# Level splitting and magnetic anisotropy

A spectrometer can measure the energy needed to lift an electron from one level to the next. A torque magnetometer measures how strongly a magnet resists being turned, and summing the torque over angle gives the anisotropy energy: the work needed to turn the magnetization from one direction to another. When a degenerate pair of levels holds a single electron, the two measurements are closely related.

Consider a magnetic site at an interface, with five $d$ orbitals in a fourfold field. Five electrons fill the majority-spin levels. The next two levels, of minority spin, come from the $xz$ and $yz$ orbitals and coincide as long as spin-orbit coupling is absent. These orbitals can combine into states that circulate in opposite senses about the interface normal. Spin-orbit coupling separates the two senses in proportion to the spin's component along the normal, so to leading order the splitting follows $\cos\theta$, where $\theta$ is the tilt of the magnetization. Panel (a) lets you test this: compare the distance between the red and black curves at 60° with that at 0°.

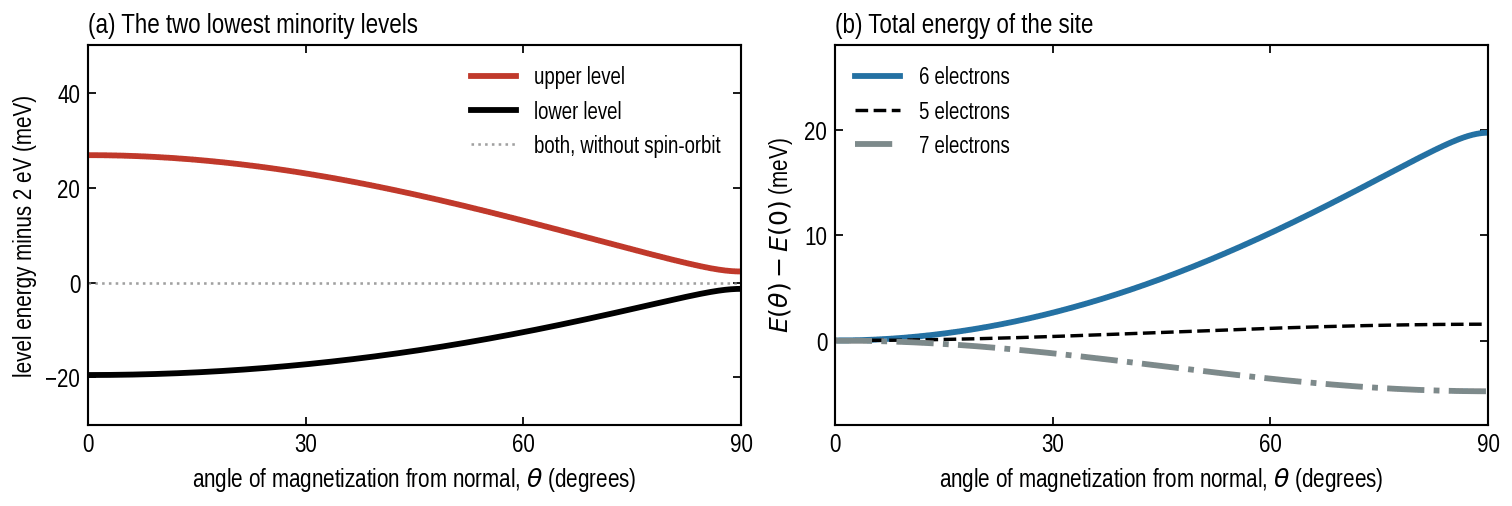

The curves come from exact diagonalization of an independent-electron model with round parameters, not those of a particular material. In such a model the total energy is the sum of the occupied levels, so each electron added to the pair changes the curve in (b) by the movement of its own level in (a).

Put a sixth electron into the lower level. As the magnetization turns from the normal into the plane, the black curve in (a) climbs by about 18 meV. The five electrons beneath it add the small rise of the dashed curve in (b), about 1.5 meV. Add the two and check the sum against the right-hand end of the blue curve.

This gives a rule for connecting the instruments: with one electron in the pair, the anisotropy energy is roughly half the splitting measured with the magnetization along the normal. Halve the gap at the left edge of (a) and you overshoot the blue endpoint by only 3 or 4 meV. The mismatch comes mainly from weaker, second-order couplings to the other orbitals, which also shift the levels.

A seventh electron leaves the level diagram unchanged but fills the red level too. During the same turn that level falls by about 24.5 meV, more than undoing the rise of the black one. The sum of all three contributions is

$$1.5+18-24.5\approx-5\ \text{meV},$$

which is where the grey curve ends. To leading order the splitting moves the two levels equally far in opposite directions, so with both filled its effect cancels. The second-order couplings are what remain, and here they favour the plane.

The rule therefore needs the filling as well as the splitting. With one electron in the pair, half the splitting estimates the anisotropy energy. With two, the splitting no longer provides an estimate, and the couplings to the other orbitals decide both the size and the preferred direction.